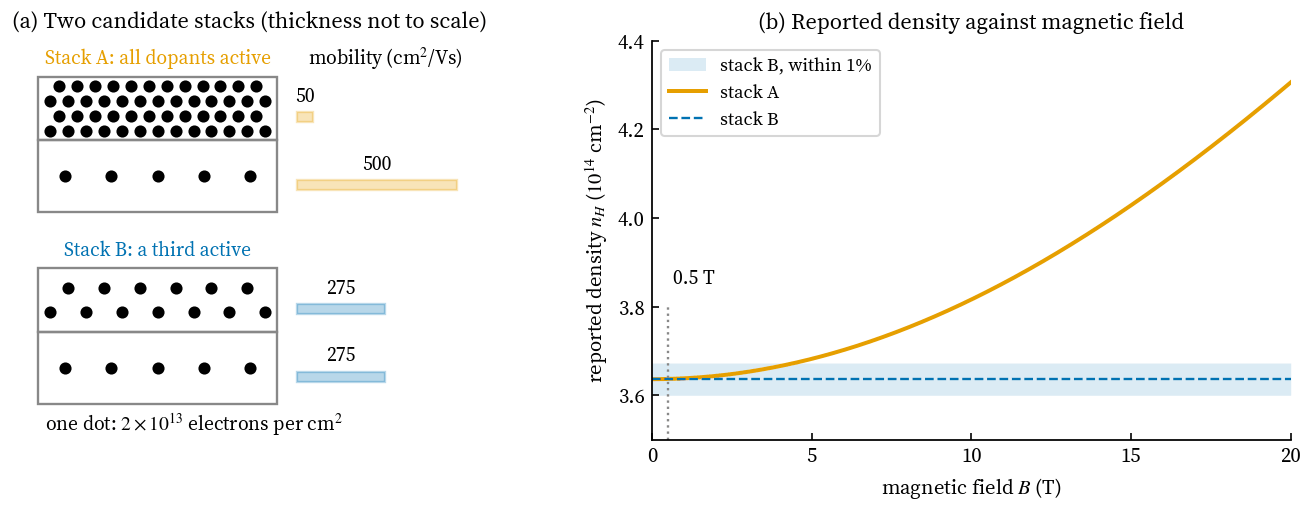

Both doped-silicon stacks in panel (a) have the same sheet resistance and, at 0.5 T, practically the same Hall density. Are two thirds of the dopants inactive, or are their electrons merely slow? A field sweep can decide, if it goes high enough.

**Claim.** In a classical model with one mobility per layer and good vertical connection, the reported density climbs from its zero-field value $n_0$ towards the true total $N=n_1+n_2$ as

$$\frac{n_H(B)-n_0}{N-n_0}=\frac{B^2}{B^2+B_0^2},\qquad B_0^2=\frac{n_1\mu_1^2+n_2\mu_2^2}{N\mu_1^2\mu_2^2}.$$

**Proof.** Write in-plane vectors as complex numbers. Layer $i$, with density $n_i$ and mobility $\mu_i$, conducts $en_i\mu_i/(1+i\mu_iB)$, where the $i$ multiplying $\mu_iB$ is the imaginary unit. With $S_k=n_1\mu_1^k+n_2\mu_2^k$, the sum inverts to

$$e\rho=\frac{(1+i\mu_1B)(1+i\mu_2B)}{S_1+i\mu_1\mu_2NB}.$$

One layer has $\mathrm{Im}\,\rho=B/(en)$, so $n_H=B/\mathrm{Im}(e\rho)$:

$$n_H=\frac{S_1^2+(\mu_1\mu_2NB)^2}{S_2+N(\mu_1\mu_2B)^2}.$$

Subtracting $n_0=S_1^2/S_2$ gives the claim. ∎

**Test.** Count the dots in stack A and use the printed mobilities: $B_0^2=4000\ \mathrm{T^2}$. At 20 T the fraction is $400/4400=1/11$, so the orange curve should have risen by one eleventh of $N-n_0$, or $0.67\times10^{14}\ \mathrm{cm^{-2}}$. Compare its two ends in panel (b). For stack B, equal mobilities make $N=n_0$, and the line stays flat.

**Plan.** Find where the orange curve leaves the blue band. Below that field, a 1% measurement cannot separate the stacks. At 10 T the predicted rise is 4.9%, a comfortable margin. Take the ratio of the 10 T and 0.5 T readings on the same Hall bar, so that a constant calibration error cancels.

First calculate how far energy-dependent scattering would bend stack B's line: a spread of relaxation times within one layer also makes $n_H$ depend on field. Only a rise beyond that allowance favours slow electrons over inactive dopants.